MARGIN COMMENTS ON THE FAMILY–VICSEK EXPONENT RELATION

Conventions. h(x,t) is the height of a growing surface above a square of edge L. The width W is defined by W² = ⟨mean over the square of (h − h̄)²⟩, where h̄ is the spatial mean at time t and ⟨ ⟩ averages over the noise. Growth starts from a flat surface at t = 0. In comments 1 and 2, lengths and times are pure numbers, measured in fixed units, so that L^z and t can be compared. The scaling form is

W(L,t) = L^α f(t/L^z), with α > 0 and z > 0.

The relation to be built is z = α/β, with a crossover time proportional to L^z.

1. On the words "W grows as t^β, independent of L"

Problem. Assume the scaling form, and assume that at each fixed t the width tends to a finite positive value g(t) as L → ∞. Nothing is said about a power law in t. Find g(t).

Solution. Take t = 1 first. Then L^α f(L^(−z)) → g(1), which we call C. With u = L^(−z) this reads

u^(−α/z) f(u) → C as u → 0.

Now take any t and put u = t/L^z, so that L = (t/u)^(1/z). Then

W = L^α f(u) = t^(α/z) · u^(−α/z) f(u) → C t^(α/z).

So g(t) = C t^(α/z). The power law is a consequence of the scaling form and of independence from L; it is no separate premise. Its exponent is named β, and

β = α/z, that is, z = α/β.

The same step read backwards: if f(u) behaves as C u^β at small u, then W behaves as C L^(α − zβ) t^β, and L drops out when α = zβ.

2. On the words "the crossover time"

Problem. Let W → A L^α at late times, with A = f(∞) finite and positive, and let f be continuous. Define the crossover time t× as the time at which the early law C t^β meets the late value. Find its dependence on L. Does another definition change the exponent?

Solution. Setting C t×^β = A L^α gives

t× = (A/C)^(1/β) L^(α/β).

This line uses the two asymptotes and not the scaling form between them. The scaling form adds that α/β equals z, by comment 1, so t×/L^z = (A/C)^(1/β) is the same number for all L.

For another definition, choose a fraction p between 0 and 1 and let t_p be the first time at which W reaches p times its late value. The condition is f(t_p/L^z) = p f(∞). Since f is continuous, starts from 0 and tends to f(∞), there is a first solution u_p, and it does not contain L. Hence t_p = u_p L^z. The prefactor depends on the definition; the exponent does not.

3. On the words "assume the scaling form"

Problem. Find a growth equation for which the scaling form can be derived. Take a square cell with periodic boundaries and

∂h/∂t = v − K∇⁴h + η,

where v is the mean growth rate, K > 0 describes smoothing by surface diffusion, and η is Gaussian white noise with zero mean and ⟨η(x,t)η(x′,t′)⟩ = 2D δ²(x − x′) δ(t − t′). From here on, quantities carry their units; both K and D are in length⁴/time. Compute W².

Solution. Expand h − h̄ in plane waves with amplitudes c_q = L^(−2) ∫ h exp(−iq·x) d²x, where q = 2πn/L and n is a pair of integers other than (0,0). Each amplitude obeys

dc_q/dt = −Kq⁴ c_q + η_q, ⟨η_q(t) η_q*(t′)⟩ = (2D/L²) δ(t − t′).

The factor 1/L² comes from L^(−4) times the double integral of 2D δ²(x − x′), which is 2D L². Starting from c_q = 0,

⟨|c_q|²⟩ = (2D/L²) ∫₀ᵗ exp[−2Kq⁴(t − s)] ds = D/(Kq⁴L²) · [1 − exp(−2Kq⁴t)].

By Parseval's theorem W² is the sum of these terms over n ≠ (0,0). Inserting q = 2πn/L gives

W² = (D/K) L² φ²(u), u = Kt/L⁴,

φ²(u) = (1/16π⁴) Σ [1 − exp(−32π⁴|n|⁴u)]/|n|⁴.

L appears as a prefactor and inside u. This is the scaling form with α = 1 and z = 4, derived here rather than assumed.

4. On the words "it is easily seen that f has the two limits"

Problem. Find φ² at large and at small u. Check z = α/β without using comment 1, and give t× with its prefactor.

Solution. At large u the exponentials vanish and φ² → S/(16π⁴), where S is the sum of 1/|n|⁴ over n ≠ (0,0). Jacobi's two-square theorem gives S = 4ζ(2)G = (2π²/3)G, with Catalan's constant G = 1 − 1/9 + 1/25 − …, so S = 6.027. The saturated width obeys

W² = S D L²/(16π⁴K).

At small u the sum has to become an integral, and the missing term n = (0,0) needs care. Put ε⁴ = 32π⁴u and g(y) = [1 − exp(−|y|⁴)]/|y|⁴, with g(0) = 1. Then

φ² = (ε²/16π⁴) [ε² Σ g(εn) − ε²],

where the sum now runs over all n and the last term removes n = (0,0). As ε → 0 the first term in the bracket tends to the integral of g over the plane:

∫ g d²y = 2π ∫₀^∞ y^(−3) [1 − exp(−y⁴)] dy = (π/2) ∫₀^∞ s^(−3/2) (1 − e^(−s)) ds = (π/2) · 2√π = π^(3/2).

The second equality uses s = y⁴, and the third is an integration by parts that leaves 2Γ(1/2). Because g is smooth and its derivatives are integrable, Poisson summation shows that the difference between sum and integral vanishes faster than any power of ε. Therefore

φ² = (1/4)√(2u/π) − 2u + (terms smaller than any power of u).

The leading term gives

W² = (D/4) √(2t/(πK)),

from which L has dropped out. So W ∝ t^(1/4) and β = 1/4, and α/β = 4 agrees with the z read from the equation. The term −2u is −2Dt/L² in W²: it subtracts the wandering of the mean height h̄.

Equating the early law with the saturated width gives

t× = S²L⁴/(32π⁷K),

so the crossover lies at u× = S²/(32π⁷) = 3.76 × 10⁻⁴.

5. On the word "early"

Problem. Let the surface have a shortest lateral length a, so that N = L/a is an odd integer and each component of n runs from −(N − 1)/2 to (N − 1)/2. Find W for t → 0 at fixed a. The result becomes independent of L for L ≫ a, yet its exponent is not 1/4. Which premise of comment 1 has failed?

Solution. When 2Kq⁴t ≪ 1 for the largest q, each mode contributes 2Dt/L². There are N² − 1 modes, so

W² = 2Dt (1/a² − 1/L²) → 2Dt/a² for L ≫ a.

This is W ∝ t^(1/2). Inserting 1/2 for β would give α/β = 2 instead of 4. The failed premise is the scaling form: W now depends on a as well, and

W = L √(D/K) Φ(Kt/L⁴, a/L).

The form of comment 3 returns when a/L → 0 at fixed Kt/L⁴. Equating 2Dt/a² with the early law of comment 4 gives the time at which the two laws meet:

t_a = a⁴/(32πK).

"Early" in the exponent relation therefore means t_a ≪ t ≪ t×. The exponent β belongs to this window and not to the first moments of growth.

6. On the case α = β = 0

Problem. Replace −K∇⁴h by ν∇²h with ν > 0, keeping the cutoff a. Show that W² is logarithmic in both regimes, so that α/β reads 0/0, and find z.

Solution. The steps of comment 3 give ⟨|c_q|²⟩ = D/(νq²L²) · [1 − exp(−2νq²t)]. Differentiating the sum with respect to time, for a² ≪ νt ≪ L²,

dW²/dt = (2D/L²) Σ exp(−2νq²t) → 2D ∫ exp(−2νq²t) d²q/(2π)² = D/(4πνt).

So W² = (D/4πν) ln(νt/a²) + c₁. At late times

W² = (D/4π²ν) Σ 1/|n|² → (D/2πν) ln(L/a) + c₂,

because enlarging the square of allowed n by a factor λ adds 2π ln λ to the sum when L/a is large. Neither c₁ nor c₂ depends on L, t or a. Equating the two laws,

ln(νt×/a²) = 2 ln(L/a) + constant, so t× ∝ L²/ν.

The cutoff cancels and z = 2. The quotient of exponents is undefined here, and the quotient of the coefficients of ln L and ln t takes its place: (D/2πν)/(D/4πν) = 2.

7. On replacing time by thickness

Problem. A layer is described by its thickness H = vt. Material arrives at random, in independent units of volume Ω. Express D by Ω and v, and write the early width and the crossover thickness of the surface-diffusion model in terms of H.

Solution. On an area A, the number of units arriving in time t is a Poisson variable with mean vtA/Ω and equal variance. Each unit raises the mean height over A by Ω/A, so the variance of that height is (Ω/A)² · vtA/Ω = Ωvt/A. The noise η, averaged over A and integrated over t, has variance 2Dt/A. Hence

2D = Ωv.

With t = H/v the results of comment 4 become

W² = (Ω/8) √(2vH/(πK)), H× = u× v L⁴/K.

At constant v the exponents carry over: W ∝ H^β and H× ∝ L^z. Solved for the edge, the second relation gives L×(H) = [KH/(u×v)]^(1/4). Cells with an edge well below L×(H) are saturated at thickness H, and cells with an edge well above it are still roughening.

8. Application: a GaAs(001) buffer layer between 10 nm and 1000 nm

Problem. Model the buffer layer by the surface-diffusion equation of comment 3, with a continuous height and periodic square cells. The assumed parameters are v = 0.2 nm/s, K = 1 nm⁴/s, Ω = 0.05 nm³ and a = 0.5 nm. The numbers that follow are those of this model, not measured properties of GaAs.
(a) How do W and L× change over the thickness range?
(b) Does a cell of edge 40 nm saturate within the range, and does a cell of twice that edge?
(c) Someone reads β from the local slope of ln W against ln H at 10 nm and takes α = 1 from saturated widths. Which z follows?

Solution. (a) First the window of comment 5: the two early laws meet at a thickness v t_a = 1.24 × 10⁻⁴ nm, below the thinnest layer considered. In a cell large enough to be unsaturated throughout, the early law gives

H = 10 nm: W = 0.0840 nm, L× = 19.1 nm
H = 1000 nm: W = 0.266 nm, L× = 60.4 nm

The thickness grows by a factor of 100. W grows by this factor to the power β, and L× by this factor to the power 1/z. Both powers are 1/4 here, so both quantities grow by 3.16. Their ratio stays at W/L× = √(DS/K)/(4π²) = 0.00440, which follows from α = 1.

(b) The crossover thickness is H× = 192 nm for the edge of 40 nm, inside the range. Doubling the edge multiplies it by 2^z = 16, to 3080 nm, outside the range. The full sum of comment 3 gives the widths:

Edge 40 nm: W = 0.0821 nm at H = 10 nm, 0.176 nm at H = 1000 nm, saturated value 0.176 nm.
Edge 80 nm: W = 0.0835 nm at H = 10 nm, 0.251 nm at H = 1000 nm, saturated value 0.352 nm.

In the thinnest layer the two widths differ by 1.7 percent, which is the approach to independence from L. In the thickest layer the smaller cell has reached 99.9 percent of its saturated width and the larger one 71.4 percent.

The cell of edge 40 nm leaves the early law and levels off in thinner layers than the cell of edge 80 nm, while in the thinnest layers both follow that law closely. Plotted are the widths W from the full sum of comment 3 and the early law against H, at v = 0.2 nm/s, K = 1 nm⁴/s and Ω = 0.05 nm³, with vertical lines at the two crossover thicknesses H×. The thickness axis extends beyond the range of the buffer layer, so that the saturation of the larger cell is also seen.

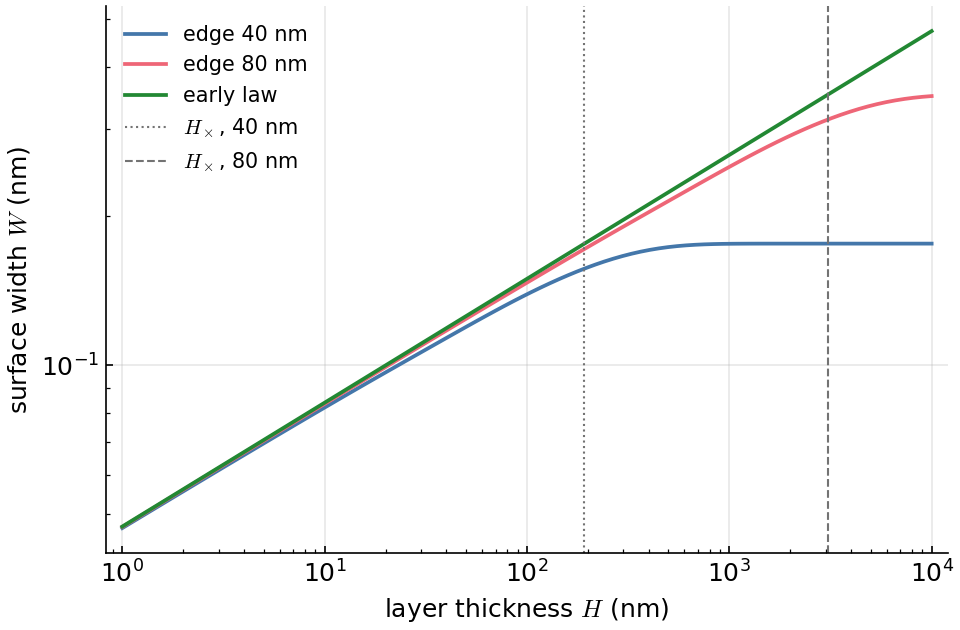

(c) The local exponent is β_loc = d ln W/d ln H = (u/2φ²) dφ²/du. Differentiating the sum of comment 3 term by term,

β_loc = (u/φ²) Σ exp(−32π⁴|n|⁴u), n ≠ (0,0).

For the edge of 40 nm at H = 10 nm this gives β_loc = 0.238, and α/β_loc = 4.19. For twice the edge it gives β_loc = 0.247, and α/β_loc = 4.05. Both estimates lie above 4, and the larger cell comes closer. The shift has its source in the term −2u of comment 4: with P = (1/4)√(2u/π),

β_loc ≈ (1/4)(P − 4u)/(P − 2u),

which is below 1/4 and tends to 1/4 as u → 0. The relation z = α/β thus holds for the limiting exponent, taken at t_a ≪ t ≪ t×. With that β the model buffer layer has z = 1/(1/4) = 4, and its crossover thickness grows as L⁴.